# Choosing an oxide thickness that lets you neglect the gate

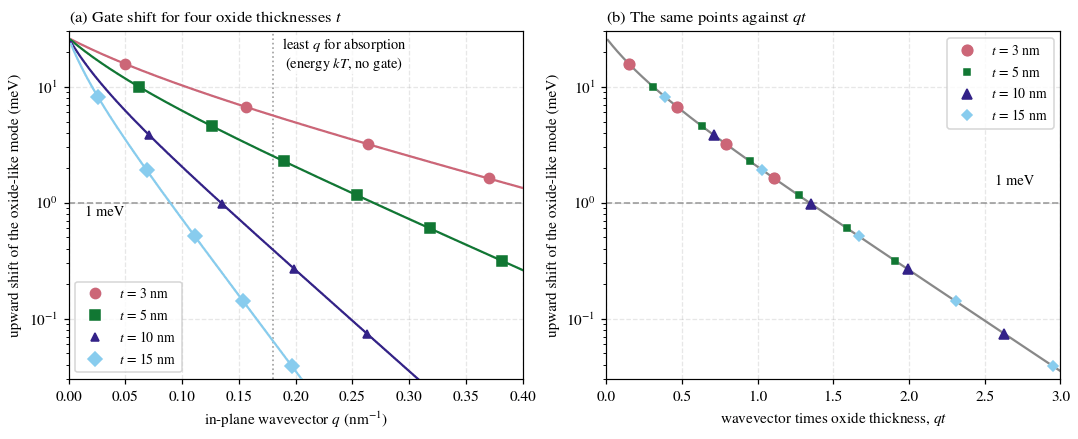

*Purpose: use the ungated energy of the oxide-like interface phonon, 60.4 meV, in a scattering model, with a gate error below 1 meV. The electrostatic model has a GaAs-like channel, an oxide with one effective polar mode and an ideal metal gate; damping and carriers are left out.*

**(a), dotted vertical line.** An electron with kinetic energy $kT$ at 300 K (mass 0.07 of the free mass), kept in one two-dimensional subband, absorbs this phonon only to the right of the line. Follow the line down to 1 meV: the two curves on either side of that crossing bracket the thickness you need.

**(b), grey curve at the dashed line.** All four thicknesses share this crossing. Divide its $qt$ by 0.18 nm⁻¹ and the minimum thickness falls between 7 and 8 nm.

**(a), dark blue triangle almost on the dashed line.** Faster electrons need a thicker oxide, because their least wavevector is smaller:

$$q_{\min}\propto\sqrt{E+\hbar\omega}-\sqrt{E}$$

At $E=2kT$ it is 0.146 nm⁻¹, still to the right of this triangle. Choose 10 nm to include these electrons.

**(b), lower right.** The curve is nearly straight here, since $\coth(qt)-1\approx 2e^{-2qt}$. A tenfold tighter tolerance therefore adds about $\tfrac12\ln 10\approx1.15$ to $qt$, or some 6 nm of oxide at 0.18 nm⁻¹.

**(a), upper left corner.** Here thickness stops helping. As $qt\to0$ the gate drives the mode towards the oxide's longitudinal energy, 86.6 meV, whatever the value of $t$. If electrons can also change their motion across the layers, $q$ has no lower limit and no thickness meets the tolerance for every event.

**(a), dashed line.** The 1 meV covers the gate alone. Aluminium oxide has several polar modes, and splitting the single mode in two moves the energies by 7 to 18 meV. Settle the oxide's mode spectrum before paying for extra nanometres.